# Inelastic mean free path from the optical loss function: response to a change of parameters

## Statement

An electron of kinetic energy $E$, measured inside the solid, loses energy $W=\hbar\omega$ and transfers momentum $\hbar q$. Let $L(W)=\mathrm{Im}[-1/\varepsilon(0,W)]$ be the optical loss function, with relative permittivity $\varepsilon$ and time factor $e^{-i\omega t}$. The single-pole Penn algorithm, with the assumed plasmon dispersion $W'\to W'+\hbar^2q^2/2m$ for a pole of energy $W'$ at $q=0$ and the electron mass $m$, gives

$$\frac1{\lambda}=\frac{1}{2\pi a_0E}\int_0^{E/2}L(W_0)\,\ell\!\left(\frac{W_0}{E}\right)dW_0,$$

$$\ell(x)=\ln\frac{(1+r)(3+r)}{(1-r)(3-r)},\qquad r=\sqrt{1-2x}.$$

For a Drude peak of energy $W_p$ and damping $\Gamma<2W_p$, with $g=\Gamma/W_p$, replacing $\ell(x)$ by its small-$x$ form $\ln(4/x)$ and extending the integral to infinity gives the estimate

$$\tilde\lambda=\frac{2\pi a_0E}{W_p\,I(g)\,\ln(4E/W_p)},\qquad I(g)=\frac{\arccos(g/2)}{\sqrt{1-g^2/4}}.$$

The further premises are a homogeneous, isotropic solid, nonrelativistic electrons, the first Born approximation, no exchange, and no exclusion of occupied final states.

## Question

A model wiring metal has one Drude peak at an assumed $W_p=$ 15 eV with an assumed damping $\Gamma=$ 1 eV. The electron energy is $E=$ 1000 eV. How does $\lambda$ respond if one of these parameters changes and the other two stay fixed?

- **A:** $E$ rises to 2000 eV.
- **B:** $W_p$ rises to an assumed 20 eV.
- **C:** $\Gamma$ rises to an assumed 2 eV.

## Answer by reasoning

**A: $\lambda$ rises, but less than twofold.** The factor $E$ in $\tilde\lambda$ doubles, while the logarithm in the denominator also grows. The ratio is $2\ln(4E/W_p)/\ln(8E/W_p)=$ 1.78.

**B: $\lambda$ falls.** The product $W_p\ln(4E/W_p)$ increases with $W_p$ as long as $4E>eW_p$, where $e$ is the base of natural logarithms. At fixed $\Gamma$ the ratio $g$ falls, so $I(g)$ rises too. Together they multiply $\tilde\lambda$ by 0.787.

**C: $\lambda$ rises slightly.** With $\theta=\arccos(g/2)$, $I=\theta/\sin\theta$. This increases with $\theta$ between 0 and $\pi/2$, and $\theta$ falls as $g$ grows. Damping therefore lowers the integrated loss and multiplies $\tilde\lambda$ by 1.020.

## Answer by calculation

The integral for $1/\lambda$, evaluated with the full $\ell$, gives:

| Case | $\lambda$ (nm) | Change from integral (%) | Change from estimate (%) |
|---|---:|---:|---:|
| Start | 2.59 | – | – |
| A | 4.60 | 77.4 | 77.9 |
| B | 2.04 | −21.2 | −21.3 |
| C | 2.65 | 2.06 | 2.05 |

All three signs agree with the reasoning. In each of the four states, $\tilde\lambda$ and $\lambda$ agree to within 1 %.

Electron energy $E$ runs along the horizontal axis, and $\lambda$ from the full integral is plotted for $W_p=$ 15 eV and $\Gamma=$ 1 eV, then with only $W_p$ raised to 20 eV or only $\Gamma$ raised to 2 eV. Every curve rises with $E$; the larger $W_p$ lowers $\lambda$ clearly over the whole range, while the larger $\Gamma$ raises it only slightly.

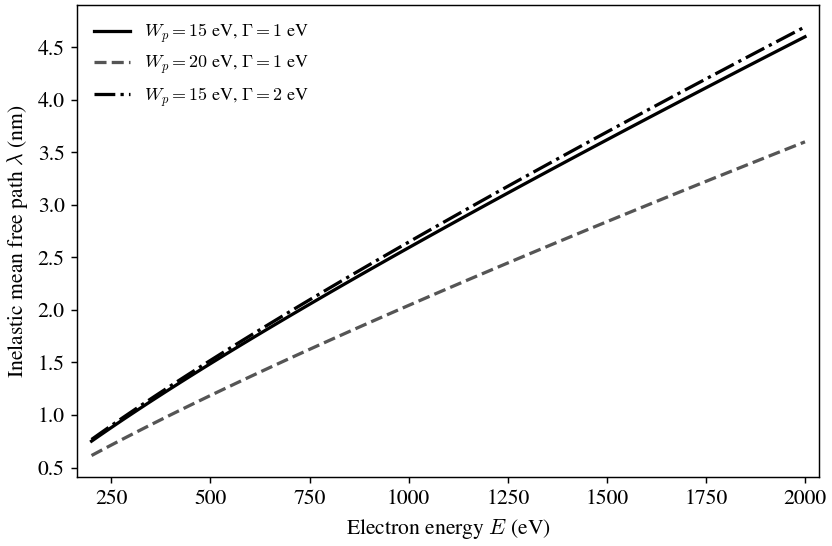

## Proof

**1. Extension to finite $q$.** Write $Q=\hbar^2q^2/2m$. With the assumed dispersion $W'+Q$, a plasmon pole of energy $W'$ at $q=0$ has the loss function

$$\frac{\pi}{2}\frac{W'^2}{W'+Q}\,\delta(W-W'-Q).$$

Give it the weight $2L(W')\,dW'/(\pi W')$ and integrate over $W'>0$. The delta function sets $W'=W_0=W-Q$, hence

$$\mathrm{Im}\frac{-1}{\varepsilon(q,W)}=\frac{W_0}{W}L(W_0),\qquad W_0>0,$$

and zero for $W_0<0$.

**2. Integral over momentum.** The Born approximation gives

$$\frac1\lambda=\frac1{\pi a_0E}\int_0^E dW\int_{q_-}^{q_+}\frac{dq}{q}\,\mathrm{Im}\frac{-1}{\varepsilon(q,W)},$$

$$\hbar q_\pm=\sqrt{2mE}\pm\sqrt{2m(E-W)}.$$

The limits on $q$ are equivalent to $W+Q\le2\sqrt{EQ}$. At fixed $q$, $dW=dW_0$, and the condition becomes $W_0+2Q\le2\sqrt{EQ}$. Its roots are

$$\sqrt{Q_\pm}=\frac{\sqrt E}{2}(1\pm r),\qquad r=\sqrt{1-2W_0/E},$$

which are real for $W_0\le E/2$. Since $dq/q=dQ/2Q$,

$$\int_{Q_-}^{Q_+}\frac{dQ}{2Q}\frac{W_0}{W_0+Q}=\frac12\left[\ln\frac{Q}{Q+W_0}\right]_{Q_-}^{Q_+}.$$

At either root $Q+W_0=\sqrt Q\,(2\sqrt E-\sqrt Q)$. Inserting the roots turns the right-hand side into $\ell(W_0/E)/2$, which proves the first formula.

**3. Drude peak.** From $\varepsilon=1-W_p^2/(W^2+i\Gamma W)$,

$$L(W)=\frac{W_p^2\Gamma W}{(W^2-W_p^2)^2+\Gamma^2W^2}.$$

As $x\to0$, $r\to1$ and $(1-r)/x\to1$, so $\ell(x)-\ln(4/x)\to0$. This is the small-$x$ form used in the estimate. With $t=\ln(W/W_p)$,

$$L\,dW=W_p\,\frac{g\,dt}{4\sinh^2t+g^2}.$$

The weight is even in $t$, and $\ln(4E/W)=\ln(4E/W_p)-t$. The term odd in $t$ integrates to zero. Setting $v=\tanh t$ in the rest gives

$$\int_{-1}^{1}\frac{g\,dv}{g^2+(4-g^2)v^2}=\frac{2}{\sqrt{4-g^2}}\arctan\frac{\sqrt{4-g^2}}{g}=I(g).$$

Thus $\int_0^\infty L\ln(4E/W)\,dW=W_pI(g)\ln(4E/W_p)$, which yields $\tilde\lambda$.